## Problem

A homogeneous target of silicon-doped hafnium oxide, $\mathrm{Hf}_{1-x}\mathrm{Si}_x\mathrm{O}_2$, is eroded by an ion beam. The silicon fraction of the cations is $c_0=x$ in the bulk. For a dilute dopant, the silicon fraction of the emitted cations after a recession $z$ is

$$\frac{f}{c_0}=1+(s-1)\,e^{-sz/\delta}.$$

Find where diluteness enters this result, derive the first correction in $c_0$, and evaluate it for $c_0=$ 0.05, an assumed removal ratio $s=$ 3 and an assumed mixed-layer thickness $\delta=$ 4 nm.

**Premises and conventions.**

- The fraction $c(z)$ refers to silicon among the cations of the mixed layer. Two oxygen atoms leave with each cation, so counting cations suffices.
- A silicon atom in the layer is $s$ times as likely to be removed as a hafnium atom, with $s>0$ independent of composition.
- The layer is fully mixed and has constant thickness $\delta$. Both cations occupy the same volume, so the cation density $n$ is constant.
- No emitted atom returns, and no diffusion crosses the lower edge of the layer.
- Erosion starts with $c(0)=c_0$, where $0<c_0<1$.

Abbreviations: $u=z/\delta$, $a=s-1$ and $E=e^{-su}$.

## Solution

### (a) Where diluteness enters (4 marks)

The removal rates of silicon and hafnium are in the ratio $sc:(1-c)$. The emitted silicon fraction is therefore

$$f=\frac{sc}{sc+1-c}=\frac{sc}{1+ac}.$$

During a recession $dz$, $n\,dz$ cations per unit area leave the layer with silicon fraction $f$. The same number enters from the bulk with silicon fraction $c_0$. The silicon balance $n\delta\,dc=n(c_0-f)\,dz$ gives

$$\frac{dc}{du}=c_0-\frac{sc}{1+ac}.$$

Diluteness enters at one place: the denominator $1+ac$ is replaced by 1. The equation then becomes linear, $dc/du=c_0-sc$, with the solution

$$c=\frac{c_0}{s}\,(1+aE),\qquad f=sc=c_0(1+aE).$$

This is the stated result. The replacement requires $|s-1|\,c\ll1$ throughout the transient. A small $c$ is thus not sufficient if $s$ is large.

### (b) The first correction (6 marks)

Keep the next term of the denominator, $f=sc(1-ac+\dots)$, and write

$$c=c_0\,(g_0+c_0g_1+\dots),\qquad g_0=\frac{1+aE}{s}.$$

The terms of order $c_0^2$ in the balance give

$$\frac{dg_1}{du}=-s\,g_1+s\,a\,g_0^2,\qquad g_1(0)=0.$$

With the integrating factor $e^{su}$,

$$g_1=\frac{a}{s}\,E\int_0^u\left(e^{sv}+2a+a^2e^{-sv}\right)dv
=\frac{a}{s^2}\left[1-E+2asuE+a^2E(1-E)\right].$$

The emitted fraction has two contributions at this order: the changed layer composition, $s g_1$, and the changed emission law, $-s a g_0^2$. Their sum is $h=sg_1-sag_0^2$, so that

$$\boxed{\frac{f}{c_0}=1+aE+c_0h(u)+\dots,\qquad h(u)=\frac{a}{s}\,E\,B(u)}$$

$$B(u)=a^2-2a-1+2asu-2a^2E.$$

**Check at the start.** Since $B(0)=-(a+1)^2=-s^2$, the correction begins at $h(0)=-as$. Direct expansion of $f(0)/c_0=s/(1+ac_0)$ gives the same term.

**Sign.** The derivative is $B'(u)=2as(1+aE)$, and $1+aE$ is positive because $E\le1$ and $s>0$.

- For $s>1$, $B$ rises from $-s^2$ without bound and crosses zero once. The correction first lowers the emitted silicon fraction and later raises it.
- For $s<1$, $B$ falls from $-s^2$ and stays negative. As $a$ is also negative, $h$ is positive at every finite depth.

**Range of the expansion.** For $s\neq1$ and large $u$, the ratio of the correction to the dilute deviation, $c_0h/(aE)$, approaches $2ac_0u$ to leading order in $u$. The expansion describes the relative deviation from $c_0$ if $|a|c_0$ and $|a|c_0u$ are both small, at fixed $s$.

### (c) Does the recovery survive? (4 marks)

The full balance can be integrated without expansion. Define

$$q=s-ac_0=s(1-c_0)+c_0>0,\qquad c_*=\frac{c_0}{q}.$$

Then

$$\frac{dc}{du}=-\frac{q\,(c-c_*)}{1+ac}.$$

For $s\ne1$, substitute $c-c_*=(c_0-c_*)e^{-y}$ with $y(0)=0$. This gives $(1+ac)\,dy=q\,du$. Because $1+ac_*=s/q$ and $c_0-c_*=ac_0(1-c_0)/q$, integration yields

$$q^2u=s\,y+a^2c_0(1-c_0)\left(1-e^{-y}\right).$$

The right-hand side increases with $y$ without bound. Hence $y\to\infty$ as $u\to\infty$, the layer approaches $c_*$, and $f$ approaches

$$\frac{sc_*}{1+ac_*}=c_0.$$

For $s=1$, $f=c_0$ from the start. Recovery of the bulk stoichiometry therefore does not depend on diluteness. What changes is the path.

Close to the steady state, $y$ grows at the rate $q^2/s$ per unit of $u$. To first order in $c_0$ this rate is

$$\frac{q^2}{s}=s-2(s-1)c_0+\dots$$

For $s>1$ and small $c_0$ the final approach is slower than the dilute formula predicts, which accounts for the late positive correction in part (b).

### (d) Effect on the total silicon surplus (2 marks)

Integrating the balance over the whole transient gives the surplus, expressed as an equivalent thickness of silicon cations at density $n$:

$$\int_0^\infty(f-c_0)\,dz=\delta(c_0-c_*)
=\delta\,\frac{ac_0(1-c_0)}{s-ac_0}
=\delta\,\frac{ac_0}{s}\left(1-\frac{c_0}{s}+\dots\right).$$

The relative correction to the surplus is $-c_0/s$, whereas that to the initial emission is $-(s-1)c_0$. The early decrease and the late increase partly cancel in the integral when $s>1$.

### (e) Size in the doped oxide (4 marks)

The following values belong to the model with the assumed $s$ and $\delta$. The last column uses the full solution of part (c), with $f=sc/(1+ac)$.

| $z/\delta$ | Dilute $f/c_0$ | Correction $c_0h$ | Corrected $f/c_0$ | Full $f/c_0$ |
|---|---:|---:|---:|---:|
| 0 | 3.0000 | -0.3000 | 2.7000 | 2.7273 |
| 1/4 | 1.9447 | -0.0280 | 1.9167 | 1.9104 |
| 1/2 | 1.4463 | 0.0239 | 1.4702 | 1.4663 |
| 1 | 1.0996 | 0.0176 | 1.1172 | 1.1176 |
| 2 | 1.0050 | 0.0019 | 1.0069 | 1.0072 |

**Initial emission.** The first correction lowers the dilute value by 10 %. It changes sign at a recession of 1.32 nm.

**Total surplus.** The first correction lowers it by 1.67 %, which is less than the relative change of the initial emission.

**Recession needed for recovery.** Let recovery mean that $f$ exceeds $c_0$ by the fraction $\varepsilon=$ 0.01. For $s>1$ and $\varepsilon<a$, the dilute formula gives

$$u_0=\frac{1}{s}\ln\frac{a}{\varepsilon}.$$

Set $u=u_0+c_0u_1$ in the corrected formula. At first order, $-s\varepsilon u_1+h(u_0)=0$. Since $aE=\varepsilon$ at $u_0$,

$$u_1=\frac{B(u_0)}{s^2}
=\frac{a^2-2a-1+2a\ln(a/\varepsilon)-2a\varepsilon}{s^2}.$$

| Calculation | Recession to recovery (nm) |
|---|---:|
| Dilute, $\delta u_0$ | 7.06 |
| With first correction, $\delta(u_0+c_0u_1)$ | 7.51 |
| Full solution | 7.53 |

The first correction lengthens the required recession by 0.448 nm, or 6.34 % of the dilute value.

The plot below shows the relative silicon excess $f/c_0-1$ against the recession $z$ for $s=$ 3, $c_0=$ 0.05 and $\delta=$ 4 nm, with the recovery threshold $\varepsilon=$ 0.01 as a horizontal line. The full solution starts below the dilute line, soon crosses it and then decays more slowly, so it reaches the threshold at a greater recession. The first correction reproduces this behaviour and stays close to the full solution.

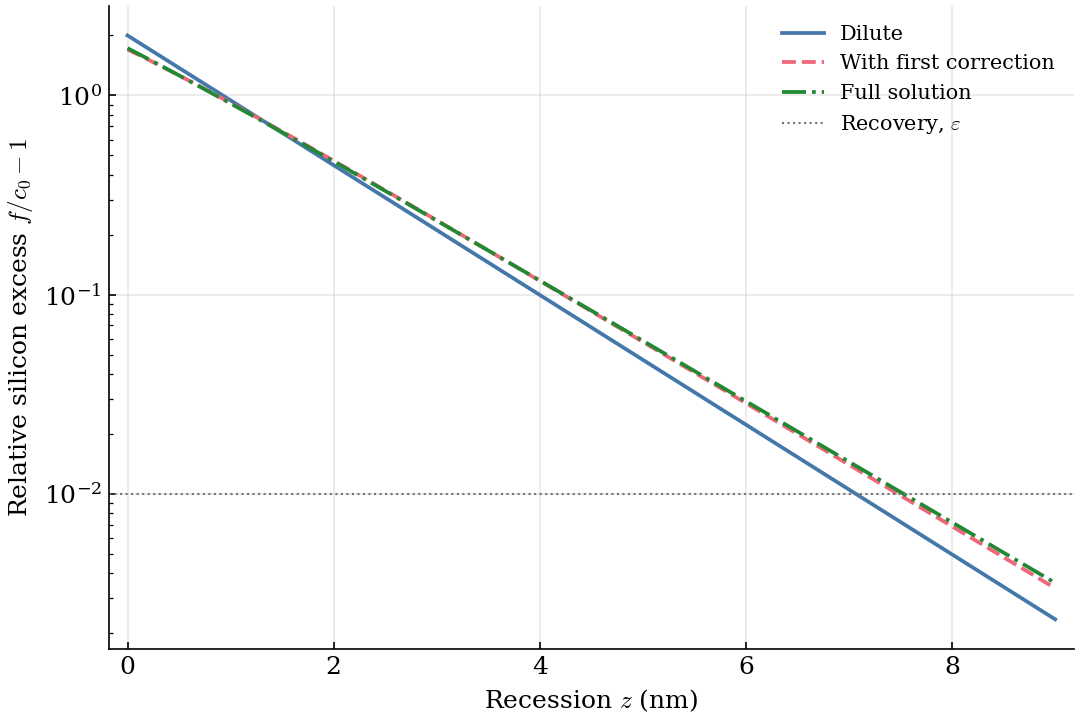

**Final answer.** Diluteness enters through the replacement $1+(s-1)c\to1$ in the emission law. Dropping it adds $c_0h(z/\delta)$ to $f/c_0$ at first order. For $s=$ 3, $c_0=$ 0.05 and $\varepsilon=$ 0.01, the initial silicon excess is smaller and the recovery takes a greater recession than the dilute formula gives. The emitted fraction still returns to $c_0$.